\textbf{Question: What does the rescaled Fermi momentum in ITYH short-range exchange assume?}

The Iikura--Tsuneda--Yanai--Hirao (ITYH) recipe writes GGA exchange and a rescaled momentum as
\begin{equation}
E_x=-\frac12\sum_\sigma\int n_\sigma^{4/3}K_\sigma\,d^3R,\qquad
k_\sigma=\left(\frac{9\pi}{K_\sigma}\right)^{1/2}n_\sigma^{1/3}.
\label{eq:recipe}
\end{equation}
It then obtains the exchange energy for the interaction $\mathrm{erfc}(\omega u)/u$ by multiplying the integrand by the uniform-gas function $F(\omega/2k_\sigma)$. But $K_\sigma$ says nothing about how exchange is distributed over the distance $u$ between the electrons. What is being assumed, what is the first correction without that assumption, and how large is it at the bond midpoint of N$_2$ for $\omega=0.47$ bohr$^{-1}$?

\bigskip
\textbf{Answer}

The assumption is that the exchange hole keeps the shape of the uniform-gas hole, with one adjustable length. Dropping it gives a correction linear in $\omega$ where the GGA differs from the LDA. At the bond midpoint that term vanishes, and the correction starts at $\omega^2$.

\textbf{Conventions}

I use Hartree atomic units, fix a point $\mathbf R$ and one spin channel, and omit the index $\sigma$. With $k_F=(6\pi^2n)^{1/3}$ and the enhancement factor $F_x$ defined by $K=3(3/4\pi)^{1/3}F_x$, the GGA exchange energy per electron is
\begin{equation}
\varepsilon_x=-\frac12 n^{1/3}K=-\frac{3k_F}{4\pi}F_x .
\end{equation}
A spherically averaged hole $h(u)$ gives the short-range energy per electron
\begin{equation}
\varepsilon^{\rm sr}(\omega)=2\pi\int_0^\infty u\,h(u)\,\mathrm{erfc}(\omega u)\,du ,
\label{eq:sr}
\end{equation}
and it represents the GGA if $\varepsilon^{\rm sr}(0)=\varepsilon_x$.

For a single determinant with density matrix $\gamma$, the hole is the spherical average of $-|\gamma(\mathbf R,\mathbf R+\mathbf u)|^2/n$. It is therefore nowhere positive, and $h(0)=-n$. It integrates to $-1$ because $\gamma$ is idempotent. If the orbitals decay exponentially, all its moments are finite.

\textbf{Where the assumption enters}

ITYH takes the uniform-gas form of $\gamma$ and leaves its momentum $k$ free:
\begin{equation}
h_0(u)=-n\left[\frac{3j_1(ku)}{ku}\right]^2 ,
\label{eq:shape}
\end{equation}
where $j_1$ is the spherical Bessel function. The Fourier transform of $h_0$ is proportional to the overlap volume of two spheres of radius $k$ with centres $q$ apart,
\begin{equation}
\tilde h_0(q)=-\frac{6\pi^2n}{k^3}\left(1-\frac32y+\frac12y^3\right),\qquad y=\frac{q}{2k}\le1,
\label{eq:ft}
\end{equation}
and is zero for $y>1$. The interaction has the transform $4\pi(1-e^{-q^2/4\omega^2})/q^2$. With $a=\omega/2k$, Parseval's theorem turns Eq.~\eqref{eq:sr} into
\begin{equation}
\varepsilon_0^{\rm sr}=-\frac{9\pi n}{2k^2}\,F(a),\qquad
F(a)=1-\frac83\int_0^1\left(1-\frac32y+\frac12y^3\right)e^{-y^2/4a^2}dy .
\label{eq:int}
\end{equation}
Integrating term by term,
\begin{equation}
F(a)=1-\frac83a\left[\sqrt\pi\,\mathrm{erf}\frac1{2a}-3a+4a^3+(2a-4a^3)\,e^{-1/4a^2}\right].
\end{equation}
Since $F\to1$ as $a\to0$, matching the GGA requires $9\pi n/k^2=n^{1/3}K$. This is the momentum of Eq.~\eqref{eq:recipe}, equivalently $k=k_F/\sqrt{F_x}$, and $\varepsilon_0^{\rm sr}=\varepsilon_xF(a)$ is the recipe.

The rescaling leaves $h_0(0)=-n$ intact. Because $\int_0^\infty u\,\mathrm{erfc}(\omega u)\,du=1/4\omega^2$, the large-$\omega$ limit is $-\pi n/2\omega^2$, the same as for the determinant.

With $k$ spent on the energy, no freedom is left for the other properties. Equation~\eqref{eq:ft} at $q=0$ gives
\begin{equation}
\int h_0\,d^3u=-\left(\frac{k_F}{k}\right)^3=-F_x^{3/2},
\end{equation}
in place of $-1$. In addition, Eq.~\eqref{eq:shape} has the tail $-9n\cos^2(ku)/(ku)^4$, so its second moment diverges.

Both features show at small $\omega$. Extending the integral in Eq.~\eqref{eq:int} to infinity changes it by an amount that vanishes exponentially as $a\to0$, and gives $F\simeq1-\frac83\sqrt\pi\,a+8a^2-\frac{32}3a^4$. Hence
\begin{equation}
\varepsilon_0^{\rm sr}=\varepsilon_x+F_x^{3/2}\frac{\omega}{\sqrt\pi}-\frac{3F_x^2\,\omega^2}{2\pi k_F}+O(\omega^4).
\label{eq:ityh}
\end{equation}
The linear term carries the normalisation. The quadratic term comes from the piece of $\tilde h_0$ that is linear in $q$, which is the transform of the $u^{-4}$ tail.

\textbf{Dropping the assumption}

Replace $h_0$ by any hole $h$ with the four determinant properties listed above. Keep its full-range energy equal to $\varepsilon_x$, so that the difference measures the shape assumption at a fixed GGA energy.

Then $-4\pi u^2h(u)$ is a probability density. Writing $\langle\cdots\rangle$ for its averages,
\begin{equation}
\varepsilon_x=-\frac12\left\langle\frac1u\right\rangle,\qquad
\varepsilon^{\rm sr}=\varepsilon_x+\frac12\left\langle\frac{\mathrm{erf}(\omega u)}{u}\right\rangle .
\end{equation}
The moments are finite, so we may insert $\mathrm{erf}(\omega u)/u=(2\omega/\sqrt\pi)(1-\omega^2u^2/3+\cdots)$ and average term by term:
\begin{equation}
\varepsilon^{\rm sr}=\varepsilon_x+\frac{\omega}{\sqrt\pi}-\frac{\langle u^2\rangle\,\omega^3}{3\sqrt\pi}+O(\omega^5).
\end{equation}
Subtracting Eq.~\eqref{eq:ityh} gives the correction $\Delta=\varepsilon^{\rm sr}-\varepsilon_0^{\rm sr}$:
\begin{equation}
\boxed{\;\Delta=\left(1-F_x^{3/2}\right)\frac{\omega}{\sqrt\pi}+\frac{3F_x^2\,\omega^2}{2\pi k_F}-\frac{\langle u^2\rangle\,\omega^3}{3\sqrt\pi}+O(\omega^4).\;}
\label{eq:delta}
\end{equation}
The first two coefficients are independent of which replacement hole is chosen. For $F_x>1$ the linear term is negative, so at sufficiently small $\omega$ ITYH leaves too little exchange in the short-range part.

\textbf{The bond midpoint of N$_2$}

Take the density to be spin-unpolarised, smooth at the midpoint and symmetric under inversion through it. Its gradient then vanishes there. For a GGA that reduces to the LDA at zero gradient, $F_x=1$ and $k=k_F$. The ITYH hole is then correctly normalised, and the linear term of Eq.~\eqref{eq:delta} is zero whatever the density. The first correction is
\begin{equation}
\Delta_2=\frac{3\omega^2}{2\pi k_F}.
\end{equation}

For its size I assume a total midpoint density $2n=0.7$ bohr$^{-3}$; the numbers below belong to this model of the midpoint. It gives $k_F=2.75$ bohr$^{-1}$ and $\varepsilon_x=-0.656$ hartree. At $\omega=0.47$ bohr$^{-1}$ we have $a=0.0856$, $F(a)=0.654$ and $\varepsilon_0^{\rm sr}=-0.429$ hartree. The first correction is $\Delta_2=38.4$ millihartree per electron, or 9.0\% of $|\varepsilon_0^{\rm sr}|$.

A bound shows whether this term can stand alone at such an $\omega$. Put $v=1/u$ and $g(v)=v\,\mathrm{erfc}(\omega/v)$, so that $\varepsilon^{\rm sr}=-\frac12\langle g(v)\rangle$ and $\langle v\rangle=2|\varepsilon_x|$. The function $g$ is convex:
\begin{equation}
g''(v)=\frac{4\omega^3}{\sqrt\pi\,v^4}\,e^{-\omega^2/v^2}>0 .
\end{equation}
Jensen's inequality, $\langle g(v)\rangle\ge g(\langle v\rangle)$, then gives for every admissible hole
\begin{equation}
\Delta\le|\varepsilon_x|\left[F(a)-\mathrm{erfc}\frac{\omega}{2|\varepsilon_x|}\right].
\end{equation}
Here the right side is 27.1 millihartree, or 6.3\% of $|\varepsilon_0^{\rm sr}|$. This is less than $\Delta_2$, so the higher orders must cancel part of the quadratic term.

\textbf{The correction to all orders for a model hole}

To sum those orders, assume a hole made of two Gaussians with a width ratio $\lambda$:
\begin{equation}
h(u)=-n\left[(1-c)\,e^{-u^2/b^2}+c\,e^{-u^2/\lambda^2b^2}\right],\qquad 0<c<1 .
\end{equation}
It is negative, has $h(0)=-n$ and has finite moments. With $M_p=1+c(\lambda^p-1)$, the normalisation and energy conditions are
\begin{equation}
\pi^{3/2}nb^3M_3=1,\qquad \pi nb^2M_2=|\varepsilon_x| .
\end{equation}
Eliminating $b$ leaves $M_2/M_3^{2/3}=K/2$. I take the smaller root for $c$, and the normalisation then fixes $b$. The second moment is $\langle u^2\rangle=\frac32b^2M_5/M_3$, and Eq.~\eqref{eq:sr} gives
\begin{equation}
\varepsilon^{\rm sr}=\varepsilon_x+\pi n\omega b^3\left[\frac{1-c}{\sqrt{1+\omega^2b^2}}+\frac{c\,\lambda^3}{\sqrt{1+\omega^2\lambda^2b^2}}\right].
\end{equation}
The table lists the results for three assumed values of $\lambda$. Lengths are in bohr and energies in millihartree per electron; the cubic term is that of Eq.~\eqref{eq:delta}.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$\lambda$ & $100\,c$ & $b$ & $\langle u^2\rangle$ & cubic term & full $\Delta$ & $\Delta/|\varepsilon_0^{\rm sr}|$ \\
\hline
2 & 6.52 & 0.706 & 1.55 & $-30.3$ & 13.5 & 3.2\% \\
3 & 0.921 & 0.745 & 2.17 & $-42.4$ & 9.6 & 2.2\% \\
4 & 0.303 & 0.755 & 2.95 & $-57.5$ & 6.9 & 1.6\% \\
\hline
\end{tabular}
\end{center}

In each row the cubic term exceeds half of $\Delta_2$ in magnitude, and the full correction is positive, below the bound and less than half of $\Delta_2$. The rows differ although they share the same on-top value, normalisation and full-range energy, so those three conditions do not fix $\Delta$ at finite $\omega$.

The range parameter $\omega$ is varied in the figure at the fixed midpoint density $2n=0.7$ bohr$^{-3}$, with the full $\Delta$ of the three model holes plotted beside $\Delta_2$ and the Jensen bound. All curves share the same quadratic start, but the model holes fall below it as $\omega$ grows, the sooner the larger $\lambda$ and hence $\langle u^2\rangle$. At the marked $\omega=0.47$ bohr$^{-1}$ they lie well below both $\Delta_2$ and the bound.

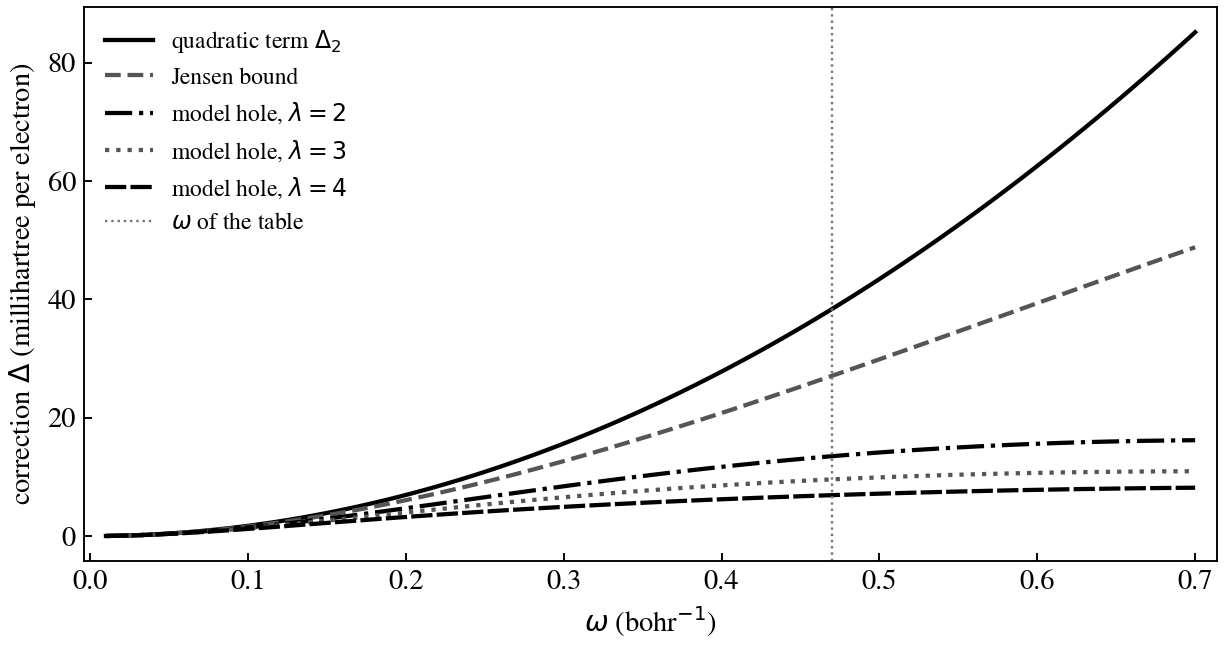

For these model holes, dropping the uniform-gas shape makes the short-range exchange energy per electron at the midpoint less negative by 1.6\% to 3.2\%. The normalisation factor $F_x^{3/2}$ contributes nothing to this change, which comes from redistributing a correctly normalised hole over $u$.